# Thermoelastic fQ limit of longitudinal bar modes and its response to changed conditions

## Premises and conventions

A thin bar of length $L$ vibrates along its axis $x$. Its ends are held at zero axial displacement, its side faces are free of stress, and no heat passes through any surface. Lateral inertia is left out, and the temperature is uniform over each cross-section. The amplitude is small, the material is linear, and heat flows by Fourier's law with conductivity $\kappa$.

The axial stress $\sigma$ is positive in tension, $u$ is the axial displacement, and $\theta$ is the departure from the mean absolute temperature $T$. The density is $\rho$, and $\alpha$ is the linear expansion coefficient along the axis. $C$ is the heat capacity per volume at constant stress, and $Y$ is the isothermal Young's modulus. The quality factor is $Q=\omega W/P$, with $\omega=2\pi f$ the angular frequency, $W$ the stored energy and $P$ the mean dissipated power, both per volume and averaged over the bar.

The strain and the entropy change per volume are, to first order,

$$
\frac{\partial u}{\partial x}=\frac{\sigma}{Y}+\alpha\theta,\qquad
s=\alpha\sigma+\frac{C\theta}{T}.
$$

The same $\alpha$ stands in both by a Maxwell relation.

## The limit

In the nearly adiabatic regime little heat flows within one period. To leading order $s=0$, so that

$$
\theta=-\frac{\alpha T}{C}\,\sigma,\qquad
\frac{1}{Y_S}=\frac1Y-\frac{\alpha^2T}{C}.
$$

The second relation follows when this $\theta$ is put into the strain, and it defines the adiabatic modulus $Y_S$. For positive $\alpha$, stretched half-waves are cool and compressed ones are warm.

The standing wave is $\sigma=\sigma_0\cos(qx)\cos(\omega t)$ with

$$
q=\frac{n\pi}{L},\qquad \omega^2=\frac{Y_S q^2}{\rho},\qquad n=1,2,3,\dots
$$

Its displacement varies as $\sin(qx)$ and vanishes at both ends. Its temperature varies as $\cos(qx)$, so the heat flow vanishes there too.

Conduction produces entropy at the rate $\kappa(\partial\theta/\partial x)^2/T^2$ per volume. By the Gouy–Stodola theorem the mechanical power lost is $T$ times this rate. The squares of sine and cosine each average to $1/2$ over the bar and over a period, which gives

$$
P=\frac{\kappa\alpha^2Tq^2\sigma_0^2}{4C^2},\qquad
W=\frac{\sigma_0^2}{4Y_S}.
$$

Here $W$ is the elastic energy at the instant of zero velocity. The energy therefore decays at the rate

$$
\Gamma=\frac PW=\frac{\kappa\alpha^2T}{C^2}\,Y_Sq^2 .
$$

Since $Q=\omega/\Gamma$, the product is $fQ=\omega^2/(2\pi\Gamma)$. The factor $Y_Sq^2$ stands in both $\omega^2$ and $\Gamma$ and cancels:

$$
\boxed{\,fQ=\frac{C^2}{2\pi\rho\kappa\alpha^2T}\,}
$$

Length, mode number and stiffness drop out. At fixed frequency, any further loss that adds a positive rate to $\Gamma$ lowers $Q$, so in the nearly adiabatic regime the boxed value is, to leading order, an upper limit on $fQ$ under the stated premises.

For small changes the logarithm gives the response directly:

$$
\delta\ln(fQ)=2\,\delta\ln C-\delta\ln\rho-\delta\ln\kappa-2\,\delta\ln\alpha-\delta\ln T .
$$

## The question

A model bar stands for a silicon carbide resonator at 500 K. Its material parameters are assumed, and the results are those of the model:

- density 3.2 g/cm³
- heat capacity per volume 3.2 J/(cm³ K)
- thermal conductivity 200 W/(m K)
- linear expansion coefficient 4 ppm/K
- adiabatic modulus 400 GPa

The bar is 100 µm long and vibrates in its first mode. One condition is then changed at a time, starting from this reference state:

- **A.** The length is reduced to 50 µm.
- **B.** The third mode is driven instead of the first.
- **C.** The conductivity is reduced to an assumed 150 W/(m K).
- **D.** The adiabatic modulus is raised to an assumed 480 GPa.
- **E.** The temperature is raised to 600 K, with all material parameters frozen.
- **F.** The temperature is raised to 600 K, and $\kappa$, $C$ and $\alpha$ follow it.

In F the assumed laws are $\kappa\propto T^{-m}$, $C\propto T^{b}$ and $\alpha\propto T^{a}$, with $m=$ 1.5, $b=$ 0.2 and $a=$ 0.3. Parameters not named in a change keep their values; in E and F this includes $Y_S$ and $\rho$.

In which direction, and by how much, do $f$, $Q$ and $fQ$ respond?

## Prediction by reasoning

**A. Shorter bar.** Warm and cool regions lie half as far apart. At equal stress amplitude the temperature gradient doubles, and the dissipated power, which goes as its square, rises fourfold. The stored energy per volume is unchanged, so $\Gamma$ rises fourfold. The frequency doubles. Hence $Q=\omega/\Gamma$ halves, and $fQ$ stays the same.

**B. Third mode.** The wave number triples, so $\Gamma$ rises ninefold and $f$ threefold. $Q$ falls to one third, and $fQ$ again stays the same. A higher mode acts like a bar shortened by the same factor.

**C. Poorer conductor.** In this regime the temperature pattern is set by the stress, and conduction merely drains it. Less conduction means less entropy produced from the same pattern. $\Gamma$ falls to $3/4$, the frequency is unchanged to leading order, and both $Q$ and $fQ$ rise by the factor $4/3$.

**D. Stiffer bar.** For the same stored energy a stiffer bar carries a larger stress: $\sigma_0^2$ grows in proportion to $Y_S$. The squared temperature swing grows with it, and $\Gamma$ rises by $6/5$. The frequency rises by $\sqrt{6/5}$. $Q$ therefore falls by the factor $\sqrt{5/6}$, and $fQ$ does not move.

**E. Hotter bar, frozen parameters.** The temperature swing $\theta$ at given stress is proportional to $T$. The lost power is proportional to $\theta^2/T$, hence to $T$. $\Gamma$ rises by $6/5$ at constant frequency, and both $Q$ and $fQ$ fall to $5/6$.

**F. Hotter bar, parameters that follow.** The explicit factor $1/T$ lowers the product, and so does the growing expansion coefficient. The falling conductivity and the growing heat capacity raise it. Collecting the powers gives

$$
fQ\propto T^{\,p},\qquad p=m-1+2b-2a .
$$

The sign of the response is the sign of $p$. Here $p=$ 0.300, which is positive: the falling conductivity and the growing heat capacity together outweigh the direct effect of temperature and the growing expansion coefficient, and the sign found in E is reversed.

## Calculation without the adiabatic approximation

The predictions rest on $s=0$ to leading order. They can be tested on the full coupled equations,

$$
\rho\,\frac{\partial^2u}{\partial t^2}=\frac{\partial\sigma}{\partial x},\qquad
T\,\frac{\partial s}{\partial t}=\kappa\,\frac{\partial^2\theta}{\partial x^2}.
$$

Solving the strain relation for the stress gives

$$
\sigma=Y\left(\frac{\partial u}{\partial x}-\alpha\theta\right),\qquad
s=Y\alpha\frac{\partial u}{\partial x}+\frac{C_e\theta}{T},\qquad
C_e=C-Y\alpha^2T .
$$

$C_e$ is the heat capacity per volume at constant axial strain. The forms $u\propto\sin(qx)\,e^{\lambda t}$ and $\theta\propto\cos(qx)\,e^{\lambda t}$ satisfy all end conditions. With $\omega$ still denoting the adiabatic value $q\sqrt{Y_S/\rho}$ and $z=\lambda/\omega$, the condition for a nonzero solution is

$$
z^3+\varepsilon z^2+z+\varepsilon r=0,\qquad
\varepsilon=\frac{\kappa q^2}{C_e\omega},\qquad
r=\frac{C_e}{C}=\frac{Y}{Y_S}=\frac{1}{1+Y_S\alpha^2T/C}.
$$

The parameter $\varepsilon$ compares the rate of thermal relaxation with the angular frequency; the nearly adiabatic regime is $\varepsilon\ll1$.

One root is real. Written as $z=-\varepsilon y$, it obeys

$$
y=r+\varepsilon^2y^2(1-y).
$$

The other two are $z=-g\pm i\nu$. The three roots add up to $-\varepsilon$, and their product is $-\varepsilon r$. Therefore

$$
2g=\varepsilon(1-y),\qquad \nu^2=\frac ry-g^2,\qquad
f=\frac{\nu\omega}{2\pi},\qquad Q=\frac{\nu}{2g}.
$$

The last expression is the ratio of angular frequency to energy decay rate for the free vibration. For $\varepsilon\to0$ one has $y\to r$ and $\nu\to1$, so $1/Q$ approaches

$$
\varepsilon(1-r)=\frac{\kappa q^2}{C_e\omega}\,\frac{Y\alpha^2T}{C}=\frac{\rho\kappa\alpha^2T\,\omega}{C^2}.
$$

This is the boxed limit, obtained without the entropy argument. The heat capacity in it is the one at constant stress.

The real root is found numerically for the reference state and for each change:

| State | $f$ (MHz) | $Q$ | $fQ$ (Hz) | $fQ$ relative to reference |
|---|---|---|---|---|
| Reference | 55.9 | 5.69 × 10⁶ | 3.18 × 10¹⁴ | 1 |
| A, shorter | 112 | 2.85 × 10⁶ | 3.18 × 10¹⁴ | 1.00 |
| B, third mode | 168 | 1.90 × 10⁶ | 3.18 × 10¹⁴ | 1.00 |
| C, poorer conductor | 55.9 | 7.59 × 10⁶ | 4.24 × 10¹⁴ | 1.33 |
| D, stiffer | 61.2 | 5.20 × 10⁶ | 3.18 × 10¹⁴ | 1.00 |
| E, hotter, frozen | 55.9 | 4.75 × 10⁶ | 2.65 × 10¹⁴ | 0.833 |
| F, hotter, following | 55.9 | 6.01 × 10⁶ | 3.36 × 10¹⁴ | 1.06 |

The largest $\varepsilon$ in the table belongs to B and is 5.27 × 10⁻⁴, so every state lies in the nearly adiabatic regime. In all seven states the product from the cubic agrees with the boxed formula to a relative difference below 10⁻⁶.

The changes fall into two groups. A, B and D alter $Y_Sq^2$ alone: they exchange quality factor for frequency at a fixed product. C, E and F alter the thermal factor $\kappa\alpha^2T/C^2$ at fixed density: they move $Q$ and $fQ$ together. In the model, heating by 100 K lowers the product by 16.7 % when the parameters are frozen and raises it by 5.62 % when they follow the assumed laws.

The product $fQ$ from the cubic, relative to its reference value at 500 K, is plotted against temperature for the first mode of the 100 µm bar, with $Y_S$ and $\rho$ held fixed. From the common starting point the curve for frozen parameters falls, while the one for $\kappa$, $C$ and $\alpha$ following the assumed laws rises more gently.

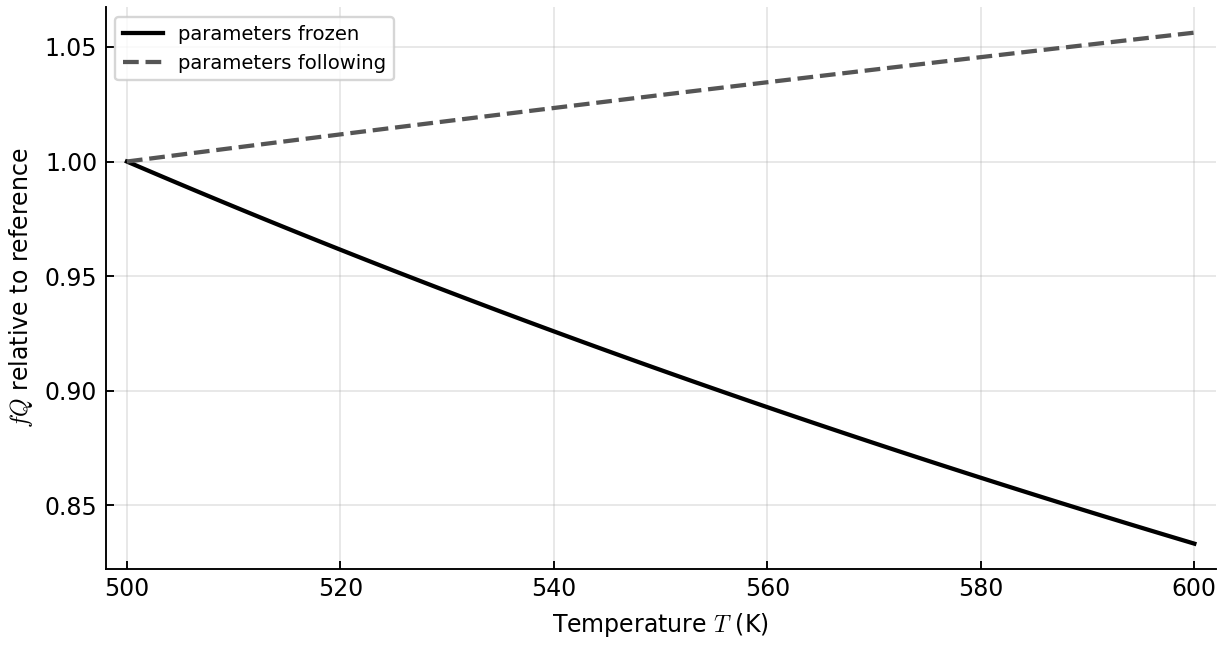

